# Finding the gap between copper spheres from the conductivity of a filled grease

**Student:** Copper spheres of radius $a$ = 50 µm form a simple cubic lattice in silicone grease at 293 K. Pressure drives out grease and shortens the lattice period by $s$, read from a gauge. From the conductivity $k_{\rm eff}$ along a cube axis I am to find the gap $h$ between neighbours and the conductivity $k_m$ of the grease. The readings are made up for the exercise and rounded as data are.

| Reading $i$ | Pressure (MPa) | $s_i$ (nm) | $k_i$, the value of $k_{\rm eff}$ (W/(m K)) |
|---|---|---|---|
| 1 | 0.02 | 0 | 1.228 |
| 2 | 0.05 | 500 | 1.480 |
| 3 | 0.60 | 810 | 2.171 |
| 4, held back as a check | 0.22 | 760 | 1.891 |

All errors are independent, with standard deviations $\sigma_k$ = 0.005 W/(m K) and $\sigma_s$ = 1 nm. But a better grease and a narrower gap both raise $k_{\rm eff}$. How can I separate them?

**Lecturer:** Through the way $k_{\rm eff}$ diverges as the gap closes. Assume that the lattice stays simple cubic, with period $L=2a+h$ and $h\ll a$. The spheres do not deform under load, so $h=H-s$, where $H$ is the gap at the gauge's zero. Each sphere is a perfect conductor, hence isothermal, with no interface resistance. The grease obeys Fourier's law in a steady state with constant $k_m$. What we infer belongs to this model.

Let successive layers of spheres differ in temperature by $\Delta T$. At a distance $r\ll a$ from the line of centres, the gap has width

$$h+2a-2\sqrt{a^2-r^2}\simeq h+\frac{r^2}{a}.$$

The walls are nearly parallel there, so each ring conducts like a flat slab. Out to a radius $R$ with $\sqrt{ah}\ll R\ll a$, the conductance is

$$G_{\rm in}=k_m\int_0^R\frac{2\pi r\,dr}{h+r^2/a}=\pi ak_m\ln\left(1+\frac{R^2}{ah}\right)\simeq\pi ak_m\left[\ln\frac ah+2\ln\frac Ra\right].$$

**Student:** But $R$ is your invention, and you have dropped the rest of the cell.

**Lecturer:** Beyond $R$ the width far exceeds $h$, so that part of the conductance stays finite as $h\to0$. Gaps within a layer add no divergence, because those spheres share one temperature. The total cannot depend on $R$, so the outer part cancels $\ln R$ and leaves a pure number $c$ fixed by the lattice: $G=\pi ak_m[\ln(a/h)+c]$. The heat flow per cell is $G\Delta T=k_{\rm eff}L^2(\Delta T/L)$, and $L\to2a$. Hence

$$k_{\rm eff}=A\left[\ln\frac ah+c\right],\qquad A=\frac{\pi}{2}\,k_m. \tag{1}$$

We adopt this limiting form for all the readings, with $A$, $H$ and $c$ unknown.

## Inverting the readings

**Student:** The logarithm dominates as $h\to0$. Why not drop $c$, measure $k_m$ separately and invert a single reading?

**Lecturer:** Because the inverse is $h=a\exp(c-k_{\rm eff}/A)$. Dropping $c$ multiplies the inferred gap by $e^{-c}$, however small the gap is. An error in $A$ is amplified too: $\delta h/h=(k_{\rm eff}/A)\,\delta A/A$.

Instead, remove $c$ by taking differences and $A$ by taking their ratio. With $h_i=H-s_i$, $\ell_1=\ln(h_1/h_2)$ and $\ell_2=\ln(h_2/h_3)$,

$$\rho\equiv\frac{k_3-k_2}{k_2-k_1}=\frac{\ell_2}{\ell_1}. \tag{2}$$

The single unknown left is $H$.

**Student:** That equation might have several roots, or none.

**Lecturer:** Each $\ell$ is the integral of $1/(H-s)$ over its interval of $s$. So $-d\ln\ell/dH$ is a weighted mean of $1/(H-s)$ over that interval, and it is larger for the later interval. Therefore $\ell_2/\ell_1$ falls monotonically with $H$, from infinity at $H\to s_3$ to $(s_3-s_2)/(s_2-s_1)$ = 0.620 at $H\to\infty$. Our $\rho$ = 2.74 lies above that limit, so there is one root.

Solving (2) gives $H$ = 838.0 nm. Then $A=(k_2-k_1)/\ell_1$ = 0.278 W/(m K) and $c=k_1/A-\ln(a/h_1)$ = 0.34. Your single-reading method would amplify a relative error in $k_m$ by a factor of 7.8 at reading 3.

## How the errors carry through

**Student:** You have divided one difference of noisy numbers by another. Why should I trust that more?

**Lecturer:** Work to first order in the errors $\delta k_i$ and $\delta s_i$, each meaning recorded minus true value. Put $B=Ac$ and $x_i=\ln(a/h_i)$. Varying (1) gives

$$e_i\equiv\delta k_i-\frac{A}{h_i}\delta s_i=\delta B+x_i\,\delta A-\frac{A}{h_i}\delta H .$$

The $e_i$ are independent, with variances $\sigma_i^2=\sigma_k^2+(A\sigma_s/h_i)^2$. For readings 1 to 3 define the weights

$$w=(\ell_2,\;-\ell_1-\ell_2,\;\ell_1),\qquad v=\left(\frac1{h_3}-\frac1{h_2},\;\frac1{h_1}-\frac1{h_3},\;\frac1{h_2}-\frac1{h_1}\right).$$

Both sets sum to zero, and $\sum w_ix_i=\sum v_i/h_i=0$. The remaining sums are

$$D\equiv\sum\frac{w_i}{h_i}=-\sum v_ix_i ,$$

and $D>0$ because $1/h=e^x/a$ is convex in $x$. Weighting the three equations with $w$, then with $v$, isolates $\delta H$ and $\delta A$, and the first equation then gives $\delta c$:

$$\delta H=-\frac{\sum w_ie_i}{AD},\qquad \delta A=-\frac{\sum v_ie_i}{D},\qquad \delta c=\frac{e_1}{A}-\frac{k_1\,\delta A}{A^2}+\frac{\delta H}{h_1}. \tag{3}$$

For each parameter, collect the coefficient of each $e_i$, multiply by $\sigma_i$ and add in quadrature. The narrowest gap has the error $\delta h_3=\delta H-\delta s_3$. Since $\delta H$ contains $w_3\,\delta s_3/(h_3D)$, its variance is $\sigma_H^2+[1-2w_3/(h_3D)]\sigma_s^2$.

| Parameter | Inferred value | Standard error from the data |
|---|---|---|
| $H$ (nm) | 838.0 | 3.3 |
| $h_3$ (nm) | 28.0 | 3.1 |
| $k_m$ (W/(m K)) | 0.177 | 0.006 |
| $c$ | 0.34 | 0.16 |

**Student:** Then three closely spaced pressures would have done as well.

**Lecturer:** Take $\ell_1=\ell_2=\ell$. Then $D=2\ell(\cosh\ell-1)/h_2$, which approaches $\ell^3/h_2$ for small $\ell$, while $w=(\ell,\;-2\ell,\;\ell)$. For equal $\sigma_i=\sigma$,

$$\sigma_H\simeq\frac{\sqrt6\,\sigma h_2}{A\ell^2}.$$

Halving a small step quadruples the error, because $H$ is read from the curvature of $k_{\rm eff}(s)$.

**Student:** And if the conductivity scale is miscalibrated, or the temperature drifts?

**Lecturer:** A common factor in all $k_i$ cancels in (2). It leaves $H$ and $c$ unchanged and multiplies $k_m$ by that factor.

A drift $\delta T$ changes the spheres' diameter, which the gauge of the period does not record. With copper's linear expansion $\alpha$ = 16.5 ppm/K (compiled value, Kaye and Laby Online), the gap at a given period narrows by $2a\alpha\,\delta T$. If reading 3 is taken 1 K too warm, with $k_m$ still constant, then $\delta s_3$ = −1.65 nm, and (3) shifts $H$ by −2.1 nm.

## Testing the law

**Student:** Three parameters fitted to three readings do not establish a logarithm. Couldn't a square array of parallel cylinders fit as well?

**Lecturer:** Derive its law under the same premises, for heat flow across the cylinders along a lattice axis. The gap is now a strip with transverse coordinate $y$, and its conductance per unit length is

$$k_m\int_{-R}^{R}\frac{dy}{h+y^2/a}=2k_m\sqrt{\frac ah}\,\arctan\frac{R}{\sqrt{ah}} .$$

In a square cell the conductance per unit length equals $k_{\rm eff}$. As $h\to0$, therefore, $k_{\rm eff}=\pi k_m\sqrt{a/h}$ plus a constant.

Both laws have the form $B+A\,g(h)$, with $g=\ln(a/h)$ for spheres and with $g=\sqrt{a/h}$, $A=\pi k_m$ for cylinders. With $B$ and $k_m$ treated as free fit parameters, the cylinder form passes through readings 1 to 3, at $H$ = 934 nm and $k_m$ = 0.023 W/(m K). Reading 4 tests the two forms.

The shortening $s$ is varied in the plot, which shows $k_{\rm eff}$ from both laws for $a$ = 50 µm, with each law's parameters fixed by readings 1 to 3. Both curves pass through those three readings but part between them. At $s$ = 760 nm the cylinder curve lies 0.052 W/(m K) above the sphere curve, and reading 4 falls close to the sphere curve.

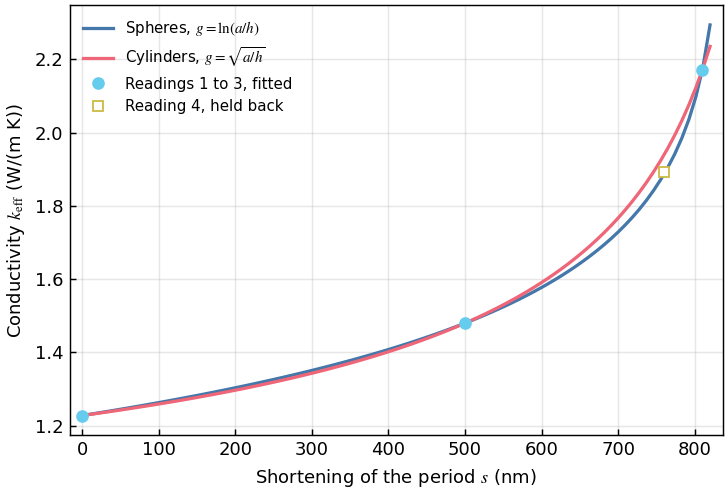

For either law, the variation reads

$$e_i=\delta k_i+Ag'(h_i)\,\delta s_i=\delta B+g(h_i)\,\delta A+Ag'(h_i)\,\delta H,$$

with $\sigma_i^2=\sigma_k^2+[Ag'(h_i)\sigma_s]^2$. Choose three numbers $q_i$ such that $\sum_{i=1}^3q_if(h_i)=f(h_4)$ for each of $f=1$, $g$ and $g'$. The misfit, reading 4 minus its prediction, then has the error $e_4-\sum q_ie_i$ and the variance $\sigma_4^2+\sum q_i^2\sigma_i^2$.

| Law | Predicted $k_4$ (W/(m K)) | Misfit (W/(m K)) | Standard error of misfit (W/(m K)) |
|---|---|---|---|
| Spheres | 1.887 | 0.004 | 0.012 |
| Cylinders | 1.939 | -0.048 | 0.009 |

The cylinder law misses by more than four standard errors, and the logarithm agrees within one. In the sphere model, the pressure has closed the gap from 838 nm to 28 nm, in a grease of conductivity 0.177 ± 0.006 W/(m K).